## Appendix: Stress drift during moisture uptake, from two cells to the continuum

**Premises.** A blanket PECVD SiO$_2$ film of fixed thickness $h$ is brought at $t=0$ into air at 85 °C and 85 percent relative humidity. Depth $z$ runs from the open surface ($z=0$) to the sealed substrate interface ($z=h$). The model assumes that

- the water content $c$ is initially uniform at $c_0$, and the surface is held at $c_s\neq c_0$ from $t=0$ on;
- water diffuses along $z$ with a constant diffusivity $D$, unaffected by stress;
- the local in-plane stress, positive in tension, is $\sigma(z,t)=\sigma(z,0)-B\,[c(z,t)-c_0]$, with the same constant $B>0$ at every depth;
- no other process changes the stress.

Let a bar denote the average over the thickness. The fractional mean-stress change is

$$F(t)=\frac{\bar\sigma(t)-\bar\sigma(0)}{\bar\sigma(\infty)-\bar\sigma(0)}=\frac{\bar c(t)-c_0}{c_s-c_0}=1-\bar u(t),\qquad u=\frac{c_s-c}{c_s-c_0}.$$

The coefficient $B$ cancels. The deficit $u$ starts at 1 everywhere and decays to 0. Time enters through $\tau=Dt/h^2$.

### General statement

The deficit obeys $\partial u/\partial\tau=h^2\,\partial^2u/\partial z^2$ with $u=0$ at $z=0$ and $\partial u/\partial z=0$ at $z=h$. The modes that satisfy both conditions are $\sin[(2n+1)\pi z/2h]$, with decay rates $(2n+1)^2\pi^2/4$ in $\tau$. Each has a mean square of $1/2$ and a mean of $2/[(2n+1)\pi]$. Its share of the initial mean deficit is the squared mean divided by the mean square, $8/[(2n+1)^2\pi^2]$. Hence

$$F(t)=1-\frac{8}{\pi^2}\sum_{n=0}^{\infty}\frac{1}{(2n+1)^2}\exp\!\left[-\frac{(2n+1)^2\pi^2Dt}{4h^2}\right].$$

For the start, differentiate the series and apply Poisson summation:

$$\frac{dF}{d\tau}=2\sum_{n=0}^{\infty}e^{-(2n+1)^2\pi^2\tau/4}=\frac{1}{\sqrt{\pi\tau}}\left[1+2\sum_{m=1}^{\infty}(-1)^m e^{-m^2/\tau}\right].$$

The bracket tends to 1 as $\tau\to0$. Integration from $F(0)=0$ gives the leading term

$$F\simeq 2\sqrt{\frac{Dt}{\pi h^2}}\qquad(t\to0).$$

### Two cells

Divide the film into two cells of thickness $d=h/2$, with cell 1 at the surface. The contents $c_1$ and $c_2$ are assigned to the cell midpoints. Water travels a distance $d/2$ from the surface to the first midpoint and $d$ between the midpoints. The balances are

$$\frac{dc_1}{dt}=\frac{D}{d^2}\,[2(c_s-c_1)-(c_1-c_2)],\qquad \frac{dc_2}{dt}=\frac{D}{d^2}\,(c_1-c_2).$$

In terms of the deficits, with $D/d^2=4D/h^2$,

$$\frac{d}{d\tau}\begin{pmatrix}u_1\\u_2\end{pmatrix}=-4A\begin{pmatrix}u_1\\u_2\end{pmatrix},\qquad A=\begin{pmatrix}3&-1\\-1&1\end{pmatrix}.$$

The characteristic equation $\mu^2-4\mu+2=0$ gives $\mu_\mp=2\mp\sqrt2$. The mean deficit is therefore $a\,e^{-4\mu_-\tau}+b\,e^{-4\mu_+\tau}$. Two initial conditions fix the weights. Since $\bar u(0)=1$, $a+b=1$. Since $u_1=u_2=1$ at the start, the initial slope is $-4$, so $a\mu_-+b\mu_+=1$. The solution is

$$F_2(\tau)=1-\frac{2+\sqrt2}{4}\,e^{-4(2-\sqrt2)\tau}-\frac{2-\sqrt2}{4}\,e^{-4(2+\sqrt2)\tau}.$$

This has the structure of the general statement: a slow mode with the larger weight and a fast mode with the smaller one. The slow weight is 0.854, against $8/\pi^2=$ 0.811 in the continuum. The slow rate in $\tau$ is 2.34, against $\pi^2/4=$ 2.47.

### From two cells to the series

For $N$ equal cells the matrix has diagonal $3,2,\dots,2,1$ and $-1$ beside it; for $N=2$ the diagonal is $3,1$. Its eigenvectors have components $\sin[(2j-1)\varphi_k]$, $j=1,\dots,N$, where

$$\varphi_k=\frac{(2k+1)\pi}{4N},\qquad k=0,\dots,N-1.$$

The eigenvalues are $4\sin^2\varphi_k$. The components of each vector sum to $1/(2\sin\varphi_k)$, and their squares sum to $N/2$. Projecting the uniform initial deficit on these vectors gives

$$F_N(\tau)=1-\sum_{k=0}^{N-1}\frac{\exp(-4N^2\tau\sin^2\varphi_k)}{2N^2\sin^2\varphi_k}.$$

At $N=2$ this is the two-cell result. At fixed $k$, $N\sin\varphi_k\to(2k+1)\pi/4$ as $N\to\infty$, so each weight and each rate tends to its continuum value. Because $\sin\varphi\ge2\varphi/\pi$ on $[0,\pi/2]$, the weights are bounded by $2/(2k+1)^2$, which is summable. The whole sum therefore converges to the general series.

The start depends on the order of the limits. In $F_N$, each mode contributes weight times rate $=2$ to the initial slope, so $F_N\simeq2N\tau$ as $\tau\to0$ at fixed $N$. Two cells thus start linearly, as $4\tau$. The slope grows without bound as $N$ increases, and the square root appears when $N\to\infty$ is taken before $\tau\to0$.

The area above the uptake curve gives a second comparison. With $\mathbf 1$ the vector of ones and $A_N$ the $N$-cell matrix, solve $A_N\mathbf v=\mathbf 1$. The solution has $v_1=N/2$ and $v_{j+1}-v_j=N-j$, with mean $(2N^2+1)/6$. Division by $N^2$ gives

$$\int_0^\infty(1-F_N)\,d\tau=\frac13+\frac{1}{6N^2}.$$

This is $3/8$ for two cells and $1/3$ for the continuum, so the mean settling time of the two-cell film is longer by one eighth.

### Numbers

The model film has an assumed thickness of 500 nm and an assumed diffusivity of 10⁻¹⁴ cm²/s at the stated temperature and humidity. The diffusion time $h^2/D$ is then 2.50 × 10⁵ s. The slow mode decays with a time constant of 1.07 × 10⁵ s for two cells and 1.01 × 10⁵ s for the continuum.

| $t$ (s) | $\tau$ | $F_2$ | $F_8$ | $F$, series | $2\sqrt{\tau/\pi}$ |
|---|---|---|---|---|---|
| 1000 | 0.00400 | 0.0157 | 0.0511 | 0.0714 | 0.0714 |
| 10000 | 0.0400 | 0.138 | 0.220 | 0.226 | 0.226 |
| 50000 | 0.200 | 0.456 | 0.502 | 0.504 | 0.505 |
| 100000 | 0.400 | 0.665 | 0.696 | 0.698 | 0.714 |
| 300000 | 1.20 | 0.949 | 0.957 | 0.958 | 1.24 |

At every listed time the two-cell film lags the continuum, and the eight-cell value lies between them. In the first two rows the series and the square-root law agree to the printed figures. In the last row the square-root law exceeds 1, whereas the series stays below 1.

The two-cell and eight-cell curves start below the continuum and more steeply on the logarithmic axes, and the eight-cell curve closes up to the series much earlier. The series itself follows the square-root law at first and then bends away from it towards 1. Plotted is the fractional mean-stress change against $\tau=Dt/h^2$, so that the curves hold for any fixed $h$ and $D$.

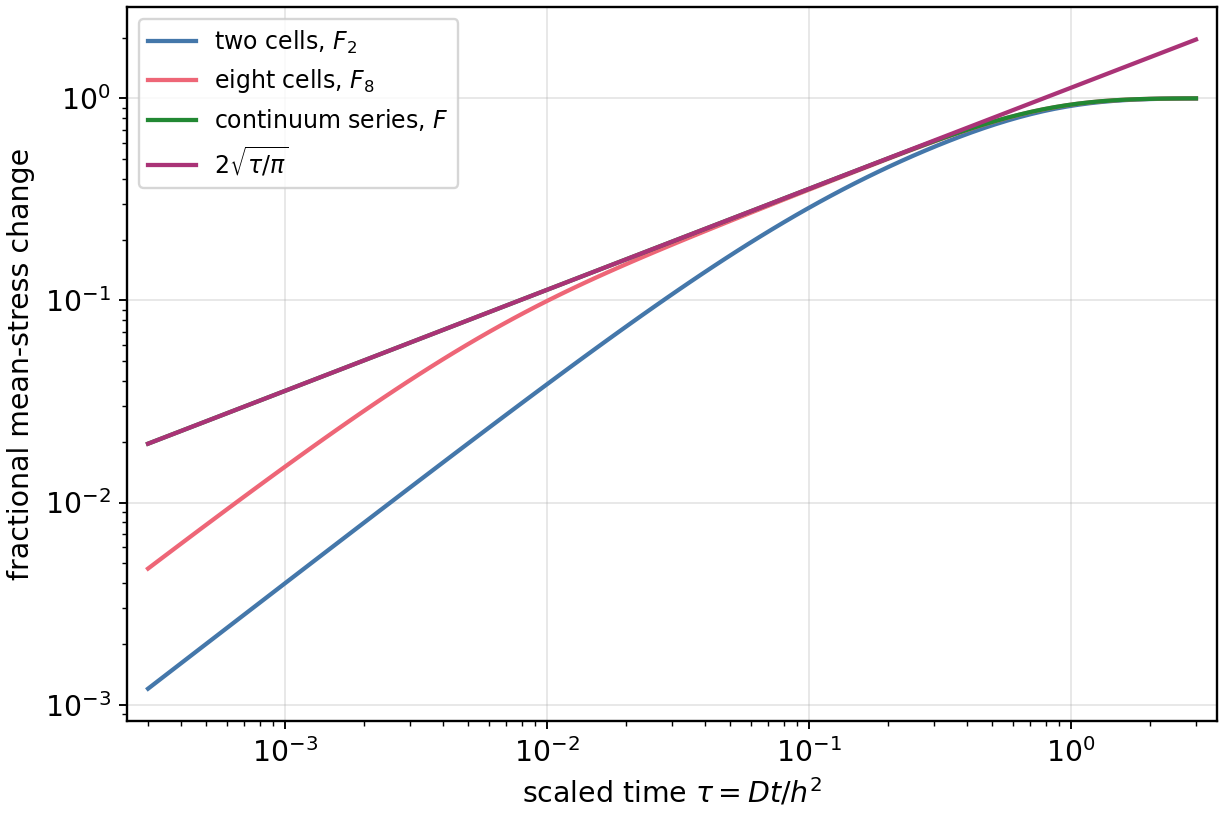

To convert to stress, take an assumed total compressive change of magnitude 60 MPa. After 50000 s the mean stress has moved in the compressive direction by 27.4 MPa in the two-cell model and by 30.2 MPa in the continuum. Both approach the same final value, since $F_2$ and $F$ tend to 1.